Dear colleague,

Five nickel–iron films near the Permalloy composition, each on its own cantilever, are enough to find two things: the composition at which the magnetoelastic coupling $B$ vanishes, and the slope with which $B$ passes through zero. The two answers respond to errors in quite different ways. The readings below are made for this exercise and rounded to whole nanometres. The results therefore describe a model film series.

## The problem

Let $x$ be the atomic fraction of nickel. The tip deflection $D$ counts as positive towards the film side, and

$$\Delta D = D(\text{magnetisation along length}) - D(\text{magnetisation along width}).$$

| $x$ | $\Delta D$ (nm) |
|---|---|
| 0.780 | −46 |
| 0.795 | −22 |
| 0.810 | 9 |
| 0.825 | 34 |
| 0.840 | 63 |

Each reading has an independent Gaussian error of standard deviation $\sigma$ = 1.5 nm, rounding included. The dimensions, the same for all five samples, are

- free length $L$ = 20 ± 0.1 mm,
- substrate thickness $t_s$ = 0.150 ± 0.002 mm,
- film thickness $t_f$ = 100 ± 2 nm.

The isotropic substrate has an assumed Young's modulus $E$ = 70 ± 2 GPa and an assumed Poisson ratio $\nu$ = 0.20 ± 0.02. All ± values are standard deviations. The errors of these five quantities are independent of each other and common to all samples.

Over the sampled range, take $B(x)=s\,(x-x_0)$. Find $x_0$ and $s$, with their uncertainties.

## From coupling to deflection

Let $\alpha_x,\alpha_y$ be the direction cosines of the in-plane magnetisation along length and width. For magnetisation along either axis, the coupling energy per film volume is

$$f = B(\alpha_x^2\varepsilon_x+\alpha_y^2\varepsilon_y).$$

This convention ties $B$ to magnetostriction. In a free isotropic film material of shear modulus $G$, a volume-conserving strain $e$ along the magnetisation and $-e/2$ across it costs $\tfrac32Ge^2+Be$. The minimum is $e=\lambda_s=-B/(3G)$, so $B$ and $\lambda_s$ vanish together.

Now bend the substrate with curvatures $\kappa_x,\kappa_y$, positive towards the film. At height $z$ above the mid-plane the bending strains are $-z\kappa_x$ and $-z\kappa_y$. I work to leading order in $t_f/t_s$, which puts the film at $z=t_s/2$ and drops its own stiffness. Mid-plane stretching separates from bending, because the cross term in the elastic energy is odd in $z$. The bending part of the energy per area is

$$U=\frac{E t_s^3}{24(1-\nu^2)}\left(\kappa_x^2+\kappa_y^2+2\nu\kappa_x\kappa_y\right)-\frac{B t_f t_s}{2}\left(\alpha_x^2\kappa_x+\alpha_y^2\kappa_y\right).$$

Setting both derivatives to zero gives

$$\kappa_x+\nu\kappa_y=\frac{6(1-\nu^2)Bt_f}{Et_s^2}\,\alpha_x^2,\qquad \kappa_y+\nu\kappa_x=\frac{6(1-\nu^2)Bt_f}{Et_s^2}\,\alpha_y^2,$$

and, on eliminating $\kappa_y$,

$$\kappa_x=\frac{6Bt_f}{Et_s^2}\left(\alpha_x^2-\nu\alpha_y^2\right).$$

Let the film cover the whole free length, and let the clamp fix height and slope at the root while leaving the transverse curvature free. Then $D=\kappa_xL^2/2$. Subtracting the two orientations removes every deflection that does not depend on the magnetisation direction:

$$\boxed{\Delta D=C B,\qquad C=\frac{3(1+\nu)t_fL^2}{Et_s^2}}$$

The term $\nu$ in $1+\nu$ comes from the magnetisation along the width: its transverse stress bends the length the opposite way. For your cantilevers, $C$ = 91.4 nm per MPa.

## Solving for the two parameters

Write $u_i=x_i-\bar x$ and fit $\Delta D_i=a+b\,u_i$ by least squares. Since $\sum u_i=0$,

$$a=\frac1n\sum_i\Delta D_i,\qquad b=\frac{\sum_i u_i\Delta D_i}{S},\qquad S=\sum_i u_i^2,$$

with $n=5$. Comparison with $\Delta D=Cs(x-x_0)$ gives

$$x_0=\bar x-\frac ab,\qquad s=\frac bC.$$

The data yield $a$ = 7.60 nm and $b$ = 18.3 nm per atomic percent. Hence

- $x_0$ = 0.8058,
- $s$ = 20.0 MPa per unit of $x$.

The straight line can be checked against the stated noise. The sum of squared residuals divided by $\sigma^2$ is 4.27. Its expected value is $n-2=3$, with standard deviation $\sqrt6$, so the readings are compatible with the line.

The readings lie close to a straight line that crosses zero between the second and third compositions, at $x_0$ = 0.8058. Plotted against the nickel fraction $x$ are the five measured $\Delta D$ and the least-squares line $a+b\,(x-\bar x)$, for films and substrates of the same dimensions.

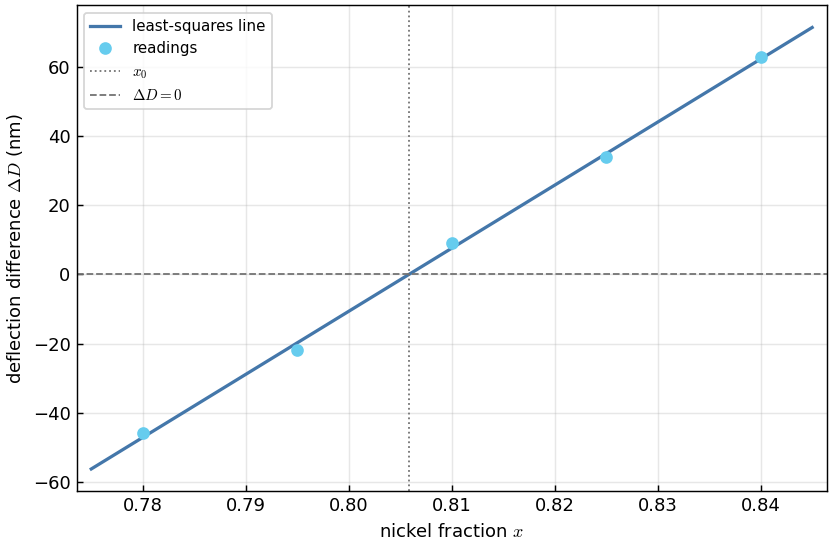

## How the errors carry through

**Reading noise.** The errors of $a$ and $b$ are uncorrelated, again because $\sum u_i=0$, and their variances are $\sigma^2/n$ and $\sigma^2/S$. To first order, $\delta x_0=-\delta a/b+a\,\delta b/b^2$. With $a/b=\bar x-x_0$ this becomes

$$\sigma_{x_0}^2=\frac{\sigma^2}{b^2}\left[\frac1n+\frac{(\bar x-x_0)^2}{S}\right].$$

The result is $\sigma_{x_0}$ = 0.00037. The second term vanishes when the compositions are centred on the zero.

**Calibration.** Taking the logarithmic differential of $C$ and adding independent errors in quadrature,

$$r_C^2=\left(\frac{\delta E}{E}\right)^2+\left(\frac{\delta t_f}{t_f}\right)^2+\left(\frac{2\,\delta L}{L}\right)^2+\left(\frac{2\,\delta t_s}{t_s}\right)^2+\left(\frac{\delta\nu}{1+\nu}\right)^2.$$

Here $r_C$ = 4.8 %. This error enters the slope,

$$\left(\frac{\sigma_s}{s}\right)^2=\frac{\sigma^2}{b^2S}+r_C^2,$$

so $\sigma_s$ = 1.0 MPa per unit of $x$. It does not enter $x_0$, because $C$ cancels in $a/b$. You can locate the zero without knowing the substrate modulus.

**A false deflection.** Suppose turning the magnet adds the same offset $q$ to every $\Delta D$. Then $a$ becomes $a+q$ while $b$ stays put, and the inferred zero moves by $-q/b$. An assumed offset of 1 nm moves it by -0.00055, which is larger in magnitude than $\sigma_{x_0}$. The offset thus spoils the zero and spares the slope, the reverse of a calibration error.

**One film alone.** For a single reading with nonzero $B$,

$$\left(\frac{\sigma_B}{B}\right)^2=\left(\frac{\sigma}{\Delta D}\right)^2+r_C^2.$$

The two terms are equal at $|\Delta D|=\sigma/r_C$ = 31 nm. Your middle film lies below this, so a quieter deflection readout helps its $B$ more than a better modulus would. As $B\to0$ the relative error diverges, while the absolute error tends to $\sigma/C$ = 0.016 MPa.

## What this means for a free layer

Suppose you make a tunnel-junction free layer at the inferred $x_0$, and the model's $B(x)$ applies to it. An in-plane strain difference $\Delta\varepsilon=\varepsilon_x-\varepsilon_y$ separates the energies of the two magnetisation axes by $B\,\Delta\varepsilon$. Reading noise in $x_0$ leaves a standard deviation $|s|\,\sigma_{x_0}|\Delta\varepsilon|$ in that energy density. For an assumed $\Delta\varepsilon$ = 0.001 this is 7.5 J/m³. The offset $q$ above would add a shift of magnitude $|q\,\Delta\varepsilon/C|$ = 11 J/m³, so an offset of this size would outweigh the reading noise.